# Appendix A. The canonical distribution from maximum entropy

## A.1 Premises and statement of the result

The derivation rests on four premises.

**P1 (spectrum).** The system has a finite number $N\ge 2$ of orthonormal energy eigenstates $|i\rangle$ with energies $E_i$. The index $i$ counts states, so a degenerate level appears as often as its multiplicity. The lowest energy $E_{\min}$ has multiplicity $n_{\min}$, the highest energy $E_{\max}$ has multiplicity $n_{\max}$, and $E_{\min}<E_{\max}$. The energies are held fixed unless a variation of them is stated.

**P2 (constraints).** A statistical state is a set of probabilities $p_i\ge 0$ for the eigenstates. Its normalisation and its mean energy $U$ are prescribed:

$$\sum_i p_i=1,\qquad \sum_i p_iE_i=U. \tag{A1}$$

A distribution that satisfies both conditions is called admissible. Section A.7 extends the set of states to density operators.

**P3 (entropy).** The entropy of a distribution is

$$S[p]=-k\sum_i p_i\ln p_i, \tag{A2}$$

where $k$ is Boltzmann's constant and the logarithm is natural. The convention $0\ln 0=0$ makes $S$ continuous where a probability vanishes.

**P4 (equilibrium).** The equilibrium state at mean energy $U$ is the admissible state of largest entropy. Its entropy $S_{\max}(U)$ is identified with the thermodynamic entropy, and the temperature is defined by $1/T=dS_{\max}/dU$ at fixed energies $E_i$.

Since $U$ is a weighted average of the $E_i$, no admissible distribution exists outside the interval $[E_{\min},E_{\max}]$. Every value in this interval is reached by sharing the probability between a lowest and a highest state. We take $E_{\min}<U<E_{\max}$ and treat the two end points separately in Section A.4.

**Result.** Under P1–P4 the entropy has a unique global maximum among the admissible distributions. It lies at

$$p_i=\frac{e^{-\beta E_i}}{Z(\beta)},\qquad Z(\beta)=\sum_i e^{-\beta E_i}, \tag{A3}$$

where $\beta$ is the single real number for which this distribution has mean energy $U$. The function $\beta(U)$ is strictly decreasing, and

$$S_{\max}=k(\ln Z+\beta U),\qquad \frac{dS_{\max}}{dU}=k\beta=\frac1T. \tag{A4}$$

## A.2 The stationary point

Consider first the distributions with all $p_i>0$, where $S$ is differentiable. The gradients of the two constraints (A1) are the vectors $(1,\dots,1)$ and $(E_1,\dots,E_N)$. They are linearly independent because the energies are not all equal. Lagrange's multiplier rule therefore applies: at a constrained extremum in this region there are real numbers $\alpha$ and $\beta$ for which

$$\mathcal L=-\sum_i p_i\ln p_i-\alpha\Big(\sum_i p_i-1\Big)-\beta\Big(\sum_i p_iE_i-U\Big)$$

is stationary with respect to each $p_i$. The entropy has been divided by $k$, so $\alpha$ is a pure number and $\beta$ is an inverse energy. Differentiation gives

$$\frac{\partial\mathcal L}{\partial p_i}=-\ln p_i-1-\alpha-\beta E_i=0,$$

and hence $p_i=e^{-1-\alpha}e^{-\beta E_i}$. The normalisation condition fixes $e^{1+\alpha}=\sum_i e^{-\beta E_i}=Z(\beta)$, which yields the form (A3). We write $p(\beta)$ for this canonical distribution and call $Z$ the partition function.

For every real $\beta$, the partition function is a finite sum of positive, smooth terms. Thus $\ln Z$ is smooth and each $p_i(\beta)$ is strictly positive. States of equal energy receive equal probability. A shift $E_i\to E_i+c$ of the energy zero multiplies the numerator and the denominator in (A3) by the same factor $e^{-\beta c}$ and leaves the probabilities unchanged.

Stationarity is a necessary condition for an extremum with positive probabilities, so at this stage $p(\beta)$ is a candidate. To prove the result we must show that $\beta$ can be chosen to meet the energy constraint, and that the candidate then has a larger entropy than every other admissible distribution, including those in which some probabilities vanish.

## A.3 The mean energy determines the multiplier

Let $u(\beta)$ be the mean energy of the canonical distribution. Differentiating the finite sum $Z$ term by term gives $dZ/d\beta=-\sum_iE_ie^{-\beta E_i}$, so that

$$u(\beta)=\sum_i E_i\,p_i(\beta)=-\frac{d\ln Z}{d\beta}. \tag{A5}$$

The energy constraint is the equation $u(\beta)=U$.

**Monotonicity.** The logarithm of (A3) is

$$\ln p_i(\beta)=-\beta E_i-\ln Z(\beta). \tag{A6}$$

By (A5), its derivative with respect to $\beta$ is $u-E_i$, and therefore

$$\frac{dp_i}{d\beta}=(u-E_i)\,p_i.$$

An increase of $\beta$ thus raises the probability of each state below the mean energy and lowers that of each state above it. Multiplying by $E_i$ and summing over the states gives

$$\frac{du}{d\beta}=u^2-\sum_i p_iE_i^2=-\sum_i p_i(E_i-u)^2\equiv-\operatorname{var}(E). \tag{A7}$$

The second equality follows on expanding the square and using $\sum_ip_i=1$ and $\sum_ip_iE_i=u$. Every $p_i(\beta)$ is positive, and by P1 at least one $E_i$ differs from $u$. The variance is consequently positive at every finite $\beta$, and $u(\beta)$ is strictly decreasing on the whole real line.

**Range.** Multiply the numerator and the denominator in (A3) by $e^{\beta E_{\min}}$:

$$p_i(\beta)=\frac{e^{-\beta(E_i-E_{\min})}}{\sum_j e^{-\beta(E_j-E_{\min})}}.$$

As $\beta\to+\infty$, each exponential with $E_j>E_{\min}$ tends to zero, while the remaining $n_{\min}$ exponentials equal one. The distribution becomes uniform on the lowest states. The same argument with $E_{\max}$ in place of $E_{\min}$ shows that it becomes uniform on the highest states as $\beta\to-\infty$. Hence

$$\lim_{\beta\to+\infty}u(\beta)=E_{\min},\qquad \lim_{\beta\to-\infty}u(\beta)=E_{\max}. \tag{A8}$$

**Inversion.** The function $u$ is continuous, so by (A8) and the intermediate value theorem it takes every value between $E_{\min}$ and $E_{\max}$. Being strictly decreasing, it takes each of them once. The equation $u(\beta)=U$ therefore has a unique solution $\beta(U)$. Because $du/d\beta$ does not vanish, the inverse function theorem makes this solution differentiable, with

$$\frac{d\beta}{dU}=-\frac{1}{\operatorname{var}(E)}<0. \tag{A9}$$

## A.4 The maximum is global and unique

**An elementary inequality.** For $0\le a\le1$ and $0<b\le1$,

$$f(a,b)\equiv a\ln\frac ab-a+b\;\ge\;\tfrac12(a-b)^2. \tag{A10}$$

To prove this, regard $f$ as a function of $a>0$ at fixed $b$. Its first derivative is $\ln(a/b)$ and its second derivative is $1/a$. Both $f$ and its first derivative vanish at $a=b$. Taylor's theorem with the Lagrange remainder then gives $f=(a-b)^2/(2\xi)$ for some $\xi$ between $a$ and $b$. Since $0<\xi\le1$, the bound follows. In the remaining case $a=0$ we have $f=b\ge b^2/2$, which completes the proof.

**Relative entropy.** Let $q$ be any normalised distribution and $p$ a normalised distribution with positive entries. Define the relative entropy

$$D(q\|p)=\sum_i q_i\ln\frac{q_i}{p_i}.$$

The terms $-q_i+p_i$ sum to zero, so they may be added under the summation sign. Each summand then has the form (A10), and

$$D(q\|p)=\sum_i f(q_i,p_i)\;\ge\;\tfrac12\sum_i(q_i-p_i)^2. \tag{A11}$$

Thus $D$ is zero for $q=p$ and strictly positive for every other $q$. This statement is Gibbs' inequality, and it covers distributions $q$ with vanishing entries.

**Comparison with the canonical distribution.** Take $p=p(\beta)$ with any real $\beta$, and write $\langle E\rangle_q=\sum_iq_iE_i$. Splitting the logarithm in $D$ and inserting (A6) gives

$$D\big(q\|p(\beta)\big)=\sum_i q_i\ln q_i+\beta\langle E\rangle_q+\ln Z(\beta).$$

The first term on the right is $-S[q]/k$, so

$$S[q]=k\big[\ln Z(\beta)+\beta\langle E\rangle_q\big]-kD\big(q\|p(\beta)\big). \tag{A12}$$

This identity holds for every normalised $q$ and every real $\beta$.

Now let $q$ be admissible and choose $\beta=\beta(U)$. Then $\langle E\rangle_q=U$, and the square bracket in (A12) has the same value for all admissible $q$. The relative entropy carries the whole dependence on $q$. By Section A.3 the distribution $p(\beta(U))$ is itself admissible, and for it $D=0$. It follows that

$$S_{\max}(U)=k\big[\ln Z(\beta(U))+\beta(U)\,U\big] \tag{A13}$$

and, for every admissible $q$,

$$S_{\max}-S[q]=kD(q\|p)\;\ge\;\frac k2\sum_i(q_i-p_i)^2. \tag{A14}$$

The maximum is global because (A14) holds on the entire admissible set. It is unique because the right-hand side is positive whenever $q\ne p$. The inequality also bounds the distance from equilibrium: an admissible distribution whose entropy lies within $k\epsilon$ of the maximum satisfies $\sum_i(q_i-p_i)^2\le2\epsilon$.

Under the shift $E_i\to E_i+c$, $U\to U+c$, the term $\ln Z$ in (A13) changes by $-\beta c$ and the term $\beta U$ by $+\beta c$. The maximum entropy is therefore independent of the energy zero.

**The end points.** If $U=E_{\min}$, the constraints give $\sum_iq_i(E_i-E_{\min})=0$. No term of this sum is negative, so $q$ vanishes outside the $n_{\min}$ lowest states. Apply (A11) to these states, with $p_i=1/n_{\min}$. The result is $D=\ln n_{\min}-S[q]/k\ge0$, with equality for the uniform distribution and for no other. The unique maximum is thus the $\beta\to+\infty$ limit of (A3), with entropy $k\ln n_{\min}$. In the same way, the maximum at $U=E_{\max}$ is the $\beta\to-\infty$ limit, with entropy $k\ln n_{\max}$. Since $S$ is continuous in the probabilities, $S_{\max}(U)$ is continuous on the closed interval.

## A.5 Temperature and the shape of the entropy curve

In (A13) the energy $U$ appears both explicitly and through $\beta(U)$, which is differentiable by (A9). The chain rule gives

$$\frac{dS_{\max}}{dU}=k\left[\frac{d\ln Z}{d\beta}+U\right]\frac{d\beta}{dU}+k\beta.$$

The bracket vanishes by (A5) and the constraint $u(\beta)=U$. With the definition of temperature in P4,

$$\frac{dS_{\max}}{dU}=k\beta=\frac1T,\qquad \beta=\frac1{kT}. \tag{A15}$$

This completes the proof of (A3) and (A4).

**Concavity and heat capacity.** A second differentiation, with (A9), gives

$$\frac{d^2S_{\max}}{dU^2}=-\frac{k}{\operatorname{var}(E)}<0, \tag{A16}$$

so $S_{\max}(U)$ is strictly concave. For $\beta\ne0$ we have $d\beta/dT=-1/(kT^2)$. Combining this with (A7) gives the heat capacity at fixed energy levels:

$$C=\frac{dU}{dT}=\frac{\operatorname{var}(E)}{kT^2}>0. \tag{A17}$$

**Sign of the temperature.** At $\beta=0$ all probabilities equal $1/N$, the mean energy is the arithmetic mean $\bar E=\sum_iE_i/N$, and the entropy is $k\ln N$. By (A15) and (A16) this point is the top of the entropy curve. Since $\beta(U)$ is strictly decreasing, the temperature is positive for $E_{\min}<U<\bar E$ and negative for $\bar E<U<E_{\max}$. At $U=\bar E$ the inverse temperature passes through zero.

**Minimum of the free energy.** Fix a temperature $T>0$ and define $F[q]=\langle E\rangle_q-TS[q]$ for any normalised $q$, with no condition on its energy. Multiplying (A12) by $T$ and using $kT\beta=1$ gives

$$F[q]=-kT\ln Z+kT\,D\big(q\|p(\beta)\big). \tag{A18}$$

By (A11), the canonical distribution is the unique minimiser of $F$, and the minimum is $-kT\ln Z=U-TS_{\max}$. Maximising the entropy at fixed mean energy and minimising the free energy at the corresponding positive temperature select the same state.

**Minimum over the multiplier.** Alternatively, put $q=p(\beta(U))$ in (A12) and use an arbitrary real $\beta'$ as the multiplier there. Then $k[\ln Z(\beta')+\beta'U]$ exceeds $S_{\max}(U)$ by $kD(q\|p(\beta'))$. This excess vanishes at $\beta'=\beta(U)$ and is positive elsewhere, because different multipliers give different mean energies and hence different distributions. The entropy is thus a Legendre transform of $\ln Z$:

$$S_{\max}(U)=k\min_{\beta'}\big[\ln Z(\beta')+\beta'U\big]. \tag{A19}$$

## A.6 Thermal contact and heat

**Equality of temperatures.** Consider two systems, labelled 1 and 2, each obeying P1. Take the states of the composite to be the pairs $(i,j)$, with additive energies $E_i^{(1)}+E_j^{(2)}$. Thermal contact is defined to mean that the total mean energy is prescribed, while its division between the parts is free. The composite then satisfies P1 and P2, and (A3) applies to it with a single multiplier $\beta$. The exponential of a sum factorises, so

$$Z=Z_1(\beta)Z_2(\beta),\qquad p_{ij}=p_i^{(1)}(\beta)\,p_j^{(2)}(\beta). \tag{A20}$$

In equilibrium the parts are therefore statistically independent, and each is canonical at the same temperature.

**Direction of energy transfer.** Let the parts initially be independent and canonical, with multipliers $\beta_1>\beta_2$. After contact at unchanged total mean energy, the common multiplier solves

$$u_1(\beta)+u_2(\beta)=u_1(\beta_1)+u_2(\beta_2).$$

Both functions on the left are strictly decreasing. At $\beta=\beta_2$ the left side exceeds the right side, and at $\beta=\beta_1$ it falls short of it. The solution therefore obeys $\beta_2<\beta<\beta_1$, which implies $u_1(\beta)>u_1(\beta_1)$. Energy passes to the part with the larger initial multiplier, which for positive temperatures is the colder one.

The initial product distribution is admissible for the composite and differs from (A20). Its entropy is the sum of the entropies of the parts, because the logarithm of a product is a sum. By (A14), the total entropy strictly increases when equilibrium is established.

**Heat.** Now let the energies of a single system change by $dE_i$ while the system remains canonical. The partition function depends on $\beta$ and on the $E_i$, with $\partial\ln Z/\partial E_i=-\beta p_i$, so

$$d\ln Z=-U\,d\beta-\beta\sum_ip_i\,dE_i.$$

In the differential of (A13), the term $-U\,d\beta$ cancels against the term $+U\,d\beta$ from $d(\beta U)$, leaving

$$dS_{\max}=k\beta\Big(dU-\sum_ip_i\,dE_i\Big). \tag{A21}$$

Define the work done on the system as $\delta W=\sum_ip_i\,dE_i$ and the heat it receives as $\delta Q=dU-\delta W=\sum_iE_i\,dp_i$. Equation (A21) becomes $dS_{\max}=\delta Q/T$. The temperature of (A15) thus satisfies the Clausius relation along any smooth path of equilibrium states.

## A.7 Extension to density operators

Let $H=\sum_iE_i|i\rangle\langle i|$ be the Hamiltonian. Replace the distribution in P2 by a density operator $\rho$, which is Hermitian and positive semidefinite and need not commute with $H$. The constraints and the entropy become

$$\operatorname{Tr}\rho=1,\qquad \operatorname{Tr}\rho H=U,\qquad S[\rho]=-k\operatorname{Tr}\rho\ln\rho.$$

For an operator diagonal in the basis $|i\rangle$, these reduce to (A1) and (A2). The candidate for the maximum is $\rho_\beta=e^{-\beta H}/Z$ with $\beta=\beta(U)$, whose eigenvalues are the $p_i$ of (A3).

Let $\rho$ have eigenvalues $\lambda_m\in[0,1]$ and orthonormal eigenvectors $|\phi_m\rangle$, and set $w_{mi}=|\langle\phi_m|i\rangle|^2\ge0$. Completeness of the two bases gives $\sum_mw_{mi}=\sum_iw_{mi}=1$. Evaluating the traces in the basis $|\phi_m\rangle$ gives

$$\operatorname{Tr}\rho\ln\rho_\beta=\sum_{m,i}w_{mi}\lambda_m\ln p_i,\qquad \operatorname{Tr}\rho\rho_\beta=\sum_{m,i}w_{mi}\lambda_mp_i.$$

The sum rules for $w_{mi}$ also give $\sum_{m,i}w_{mi}(p_i-\lambda_m)=0$. The quantum relative entropy can therefore be written with the function $f$ of (A10):

$$D(\rho\|\rho_\beta)\equiv\operatorname{Tr}\rho(\ln\rho-\ln\rho_\beta)=\sum_{m,i}w_{mi}f(\lambda_m,p_i).$$

Applying (A10) to each term bounds this from below by $\tfrac12\sum_{m,i}w_{mi}(\lambda_m-p_i)^2$. On expanding the square, the sum becomes $\operatorname{Tr}\rho^2-2\operatorname{Tr}\rho\rho_\beta+\operatorname{Tr}\rho_\beta^2$, which is the trace of $(\rho-\rho_\beta)^2$.

On the other hand, $\ln\rho_\beta=-\beta H-\ln Z$, so for an admissible $\rho$ the relative entropy equals $\ln Z+\beta U-S[\rho]/k$. Together with (A13), this yields

$$S_{\max}-S[\rho]=kD(\rho\|\rho_\beta)\;\ge\;\frac k2\operatorname{Tr}\big[(\rho-\rho_\beta)^2\big]. \tag{A22}$$

The trace of the square of a Hermitian operator is the sum of its squared eigenvalues, which is positive unless the operator is zero. Hence $\rho_\beta$ is the unique global maximum among all admissible density operators. The value $S_{\max}(U)$ is unchanged, and with it the relation (A15). The absence of off-diagonal elements in the energy basis is thereby a consequence of the maximisation.

## A.8 Illustration: the electron spin of a phosphorus donor in silicon

**Model.** The electron bound to a phosphorus donor in silicon is modelled as a single spin 1/2 with an assumed isotropic factor $g$ = 2. The Zeeman term is taken as the entire Hamiltonian, and all numbers below belong to this model. The field is $B$ = 1 T along $z$, and the temperature is $T$ = 1.5 K. With the Pauli matrices $\boldsymbol\sigma$ and the Bohr magneton $\mu_B$, the magnetic moment is $\boldsymbol\mu=-\tfrac12g\mu_B\boldsymbol\sigma$, and

$$H=-\mu_zB=\tfrac12\Delta\,\sigma_z,\qquad \Delta=g\mu_BB.$$

The states with spin projection $\pm1/2$ have energies $E_\pm=\pm\Delta/2$, so the lower state has its spin antiparallel to the field. The splitting is $\Delta$ = 0.116 meV and the thermal energy is $kT$ = 0.129 meV.

**Equilibrium state.** Put $x=\beta\Delta/2$, which here equals 0.448. The partition function is $Z=e^{x}+e^{-x}=2\cosh x$, and the polarisation is $P=p_--p_+=\tanh x$. Equations (A3), (A5), (A7), (A13) and (A17) give the following values for one spin.

| Quantity | Formula | Value |
|---|---|---|
| Partition function $Z$ | $2\cosh x$ | 2.204 |
| Polarisation $P$ | $\tanh x$ | 0.420 |
| Lower population $p_-$ | $(1+P)/2$ | 0.710 |
| Upper population $p_+$ | $(1-P)/2$ | 0.290 |
| Mean energy $U$ | $-\Delta P/2$ | −0.0243 meV |
| Energy spread $\sqrt{\operatorname{var}(E)}$ | $\Delta/(2\cosh x)$ | 0.0525 meV |
| Entropy $S_{\max}/k$ | $\ln(2\cosh x)-x\tanh x$ | 0.602 |
| Heat capacity $C/k$ | $x^2/\cosh^2x$ | 0.165 |

**Temperature from the slope.** For two states, the constraints (A1) by themselves fix the populations as $p_\pm=\tfrac12\pm U/\Delta$. Inserting them in (A2) gives the entropy curve without reference to a multiplier:

$$\frac{S_{\max}(U)}{k}=-\Big(\frac12+\frac U\Delta\Big)\ln\Big(\frac12+\frac U\Delta\Big)-\Big(\frac12-\frac U\Delta\Big)\ln\Big(\frac12-\frac U\Delta\Big). \tag{A23}$$

Its slope is

$$\frac{dS_{\max}}{dU}=\frac k\Delta\ln\frac{\Delta-2U}{\Delta+2U}.$$

At $U=-\tfrac12\Delta\tanh x$ the argument of the logarithm is $e^{2x}$, so the slope is $2kx/\Delta=k\beta$, in agreement with (A15). Numerically, (A23) gives $S_{\max}/k$ = 0.59291 at $U-\Delta/100$ and 0.61082 at $U+\Delta/100$. The energy difference divided by the entropy difference is 1.4997 K, which reproduces the given temperature to better than one part in a thousand.

The plot below shows the entropy curve (A23) together with the line $\ln Z+\beta U$, with $\beta$ held at its value for $T$ = 1.5 K and with $B$ = 1 T. The line touches the concave curve at $U/\Delta$ = −0.210, where $dS_{\max}/dU=1/T$, and lies above it everywhere else, as (A19) requires. The entropy peaks at $k\ln2$ for $U=0$, so the rising branch has positive temperatures and the falling branch negative ones.

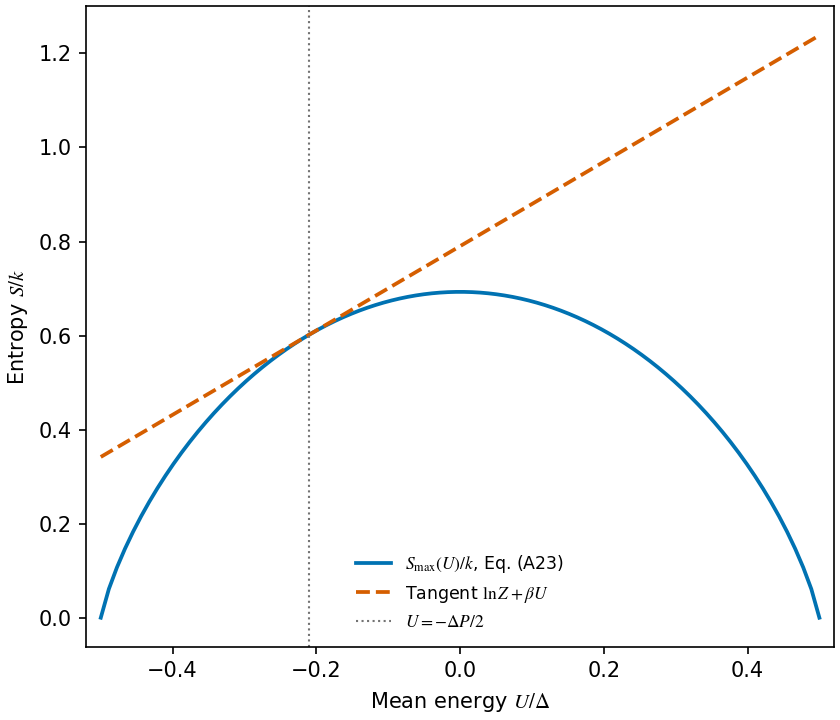

**Competing states of the same energy.** Since the populations are fixed, the freedom left for the maximisation lies in the off-diagonal elements of the density operator. Every state of a spin 1/2 can be written as $\rho=\tfrac12(1+\mathbf r\cdot\boldsymbol\sigma)$, with a real vector $\mathbf r$ of length $r\le1$ and eigenvalues $(1\pm r)/2$. The energy constraint reads $\operatorname{Tr}\rho H=\Delta r_z/2=U$ and fixes $r_z=-P$. The transverse part, of length $r_\perp$, remains free, with $r^2=P^2+r_\perp^2$. The entropy is

$$\frac{S[\rho]}{k}=-\frac{1+r}{2}\ln\frac{1+r}{2}-\frac{1-r}{2}\ln\frac{1-r}{2}. \tag{A24}$$

Its derivative with respect to $r$ is $-\operatorname{artanh}r$, which is negative for $0<r<1$. The entropy is therefore largest at $r_\perp=0$, where $\rho=\rho_\beta$. Moreover, $\rho-\rho_\beta=\tfrac12(r_x\sigma_x+r_y\sigma_y)$, whose square has trace $r_\perp^2/2$. The bound (A22) thus requires an entropy deficit of at least $kr_\perp^2/4$. The table compares this bound with (A24) for three chosen transverse components.

| $r_\perp$ | $S[\rho]/k$ | Deficit $(S_{\max}-S[\rho])/k$ | Lower bound $r_\perp^2/4$ |
|---|---|---|---|
| 0 | 0.602 | 0 | 0 |
| 0.25 | 0.568 | 0.0337 | 0.0156 |
| 0.5 | 0.461 | 0.141 | 0.0625 |
| 0.75 | 0.254 | 0.348 | 0.141 |

Each of the three deficits exceeds its bound. The largest allowed transverse component is $\sqrt{1-P^2}$ = 0.907, for which the state is pure and its entropy is zero. The states of the model spin with mean energy −0.0243 meV thus have entropies from zero to 0.602 $k$, and the upper end is attained by the single canonical state at 1.5 K.